CAPILLARY BRIDGE AT KELVIN EQUILIBRIUM: THE ASSUMPTION R ≫ r_K
Solution key (20 marks)

PROBLEM

Ethanol vapour at pressure p, below its saturation pressure p_sat, condenses between the tip of a force microscope and a flat alumina gate-oxide film. The tip end is a sphere of radius R at a distance D from the film. For R ≫ r_K the force is

F = −4πRγ cos θ [1 − D/(2 r_K cos θ)], with r_K = γV_m/(R_gas T ln(p_sat/p)).

(a) Derive this force and show where R ≫ r_K enters. [4]
(b) Find the first correction in r_K/R. [8]
(c) Confirm it from the grand potential. [3]
(d) Evaluate it for the model data below. [3]
(e) State what it does to the force gradient at contact. [2]

Conventions and premises. F is negative for attraction, and A = −F. Both solids are rigid and smooth, carry no adsorbed film outside the bridge, and meet the liquid at the same contact angle θ < π/2. The surface tension γ is constant, and gravity is left out. The vapour is ideal, the liquid is incompressible with molar volume V_m, and V_m(p_sat − p) is dropped beside R_gas T ln(p_sat/p). The bridge exchanges molecules with the vapour, so r_K stays fixed while D changes. Below, r stands for r_K.

Data. Given: R = 50 nm and T = 300 K. Assumed for a model liquid in place of condensed ethanol: γ = 0.02 N/m, V_m = 60 cm³/mol, θ = 20°. The numerical results belong to this model.

SOLUTION

(a) The leading force [4 marks]

Equal chemical potentials of liquid and vapour put the liquid pressure below the vapour pressure by γ/r. By the Young–Laplace equation, the total curvature of the meniscus is then 1/r:

(meridional curvature) − (azimuthal curvature) = 1/r.

Let the meniscus sit at a distance a from the axis. The assumption R ≫ r makes r ≪ a ≪ R, as the result for a confirms. It enters in three places.

1. The azimuthal curvature, of order 1/a, is dropped. The meridian becomes a circular arc of radius r.
2. The tilt of the sphere at the contact line, β ≈ a/R, is dropped. The arc then spans a height 2r cos θ.
3. The vertical pull of the surface tension along the contact line is dropped beside the pressure force.

The gap at distance a is D + a²/(2R). Setting it equal to 2r cos θ gives

a₀² = 2R(2r cos θ − D).

At contact a₀ = 2√(Rr cos θ), so r/a₀ and a₀/R are both of order √(r/R). The pressure force is

A₀ = πa₀²γ/r = 2πγR(2 cos θ − D/r),

which is the stated result. At D = 0 it does not contain r, hence not p. It vanishes at D = 2r cos θ.

(b) The first correction [8 marks]

All three omissions are of relative order √(r/R), so they have to be restored together.

Force balance. Let x be the radius of the meniscus at some height, and φ the angle between its meridian and the axis. Take φ = 0 at the neck and let it grow towards either wall. A horizontal cut transmits the pull of the surface tension and the pressure force. Since the liquid is weightless, their sum is the same at every height:

A = 2πxγ cos φ + πx²γ/r.

With X = x/r and f = A/(πγr) this reads

X² + 2X cos φ = f, so X = √(f + cos²φ) − cos φ.

Height. Along the meridian dz = cot φ dx. Differentiating X gives

dz/r = [cos φ − cos²φ/√(f + cos²φ)] dφ.

The first term is the circular arc. The second is the effect of the azimuthal curvature.

End points. At the film φ = π/2 − θ. At the sphere φ = π/2 − θ − β, where sin β = x₂/R and x₂ is the radius of the upper contact line. Adding the heights on both sides of the neck gives

H/r = cos θ + cos(θ + β) − J,

J = ∫ cos²φ/√(f + cos²φ) dφ, from −(π/2 − θ − β) to π/2 − θ.

The sphere requires H = D + R(1 − cos β). With X₂ = x₂/r, the force balance at the upper contact line is

f = X₂² + 2X₂ sin(θ + β).

These relations hold for any R/r for which such a bridge exists. [4 marks up to here]

Expansion. For large R/r at fixed D/r < 2 cos θ, f is of order R/r and β is of order √(r/R). To the order needed:

• J = g/√f₀, with g = π/2 − θ + sin θ cos θ and √f₀ = a₀/r, because the integral of cos²φ from −(π/2 − θ) to π/2 − θ is g;
• cos(θ + β) = cos θ − β sin θ;
• R(1 − cos β) = x₂²/(2R), with β = x₂/R.

The gap condition then gives

X₂² = (2R/r)[2 cos θ − D/r − β sin θ − gr/a₀].

Insert this into f = X₂² + 2X₂ sin θ. The tilt contributes −(2R/r)β sin θ = −2X₂ sin θ. This cancels the direct pull of the surface tension, +2X₂ sin θ. The azimuthal curvature term remains:

F = −2πγR [2 cos θ − D/r − gr/a₀], a₀ = √(2R(2r cos θ − D)).

At contact:

F(0) = −4πRγ cos θ [1 − K], K = g/(4 cos^(3/2) θ) · √(r/R).

For θ = 0 the coefficient of √(r/R) is π/8. [4 marks]

Two consequences follow.

• The contact force depends on the vapour pressure at this order. A larger p/p_sat means a larger r, and so a weaker attraction.
• At finite distance the relative reduction of the force is K[1 − D/(2r cos θ)]^(−3/2). It grows without bound towards D = 2r cos θ. There a₀ is no longer large compared with r, and the expansion loses its premise. The corrected formula therefore does not determine the breaking distance.

Marking note: an answer that adds the pull of the surface tension but keeps the sphere level at the contact line has a spurious term in sin θ. It receives at most 2 of the last 4 marks.

(c) Confirmation from the grand potential [3 marks]

Compare the bridge with the same gap filled by vapour. Each unit volume of liquid costs γ/r. Each unit area of wetted wall gains γ cos θ. For liquid ending abruptly at radius a, with gap h(x) = D + x²/(2R) and no energy assigned to its edge,

Ω₀ = ∫ 2πx [γh(x)/r − 2γ cos θ] dx, from 0 to a.

This is stationary at h(a) = 2r cos θ, which is a = a₀.

The real edge is an arc of radius r and half-angle φ₀ = π/2 − θ, bulging into the liquid. Per unit length of edge it adds a surface energy 2rφ₀γ. It also removes a liquid cross-section r²(φ₀ − sin φ₀ cos φ₀), which saves γ/r times that area. The net edge energy per length is

τ = γr(φ₀ + sin φ₀ cos φ₀) = γrg.

Because Ω₀ is stationary in a, a small shift of the edge does not change Ω at this order. Hence Ω = Ω₀ + 2πa₀τ. With da₀/dD = −R/a₀,

F = −dΩ/dD = −2πγR(2 cos θ − D/r) + 2πγRgr/a₀,

in agreement with (b). The correction is the force due to the edge energy: pulling the tip away shortens the edge and lowers that energy.

(d) Size in the model [3 marks]

The leading contact force has magnitude A₀ = 11.8 nN at every vapour pressure. The correction gives:

p/p_sat | r_K (nm) | K (%) | corrected A (nN)
0.4 | 0.525 | 4.34 | 11.3
0.6 | 0.942 | 5.81 | 11.1
0.8 | 2.16 | 8.79 | 10.8

Take p/p_sat = 0.8. The contact value of a₀ is 20.1 nm, so r/a₀ = 0.107 and a₀/R = 0.403.

As a check, the unexpanded relations of (b) can be solved numerically for β at D = 0. They give A = 10.8 nN, a reduction of 8.63 % from A₀. The first-order value of A differs from this by less than one per cent of A₀.

p/p_sat is varied in the figure, which shows the attraction at D = 0 for R = 50 nm, T = 300 K, γ = 0.02 N/m, V_m = 60 cm³/mol and θ = 20°. The leading result is a horizontal line, while the corrected attraction falls as the vapour approaches saturation and stays close to the numerical solution of the unexpanded relations.

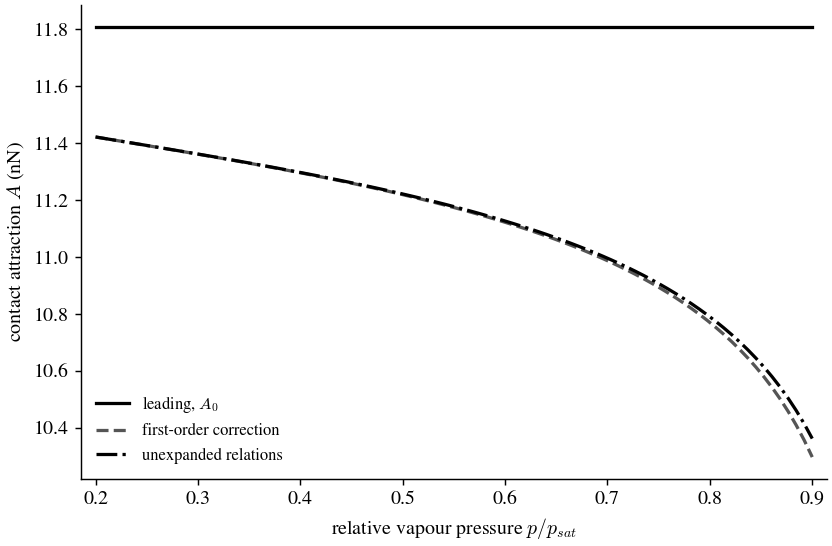

Halfway to the leading-order breaking distance, at D = r cos θ = 2.03 nm, the factor [1 − D/(2r cos θ)]^(−3/2) equals 2√2. The first-order reduction is then 24.9 % of the leading force at that distance.

(e) Force gradient at contact [2 marks]

Differentiating the corrected force with respect to D and setting D = 0 gives

dF/dD = (2πγR/r)(1 + K/2).

The correction weakens the attraction by the fraction K but raises its gradient by the fraction K/2. For p/p_sat = 0.8 the gradient changes from 2.91 N/m to 3.04 N/m.

FINAL ANSWER

For r_K ≪ a₀ ≪ R,

F = −4πRγ cos θ [1 − D/(2r_K cos θ)] + 2πγRg r_K/a₀,

with g = π/2 − θ + sin θ cos θ and a₀ = √(2R(2r_K cos θ − D)). In the model at p/p_sat = 0.8, the added term lowers the contact attraction by 8.79 %.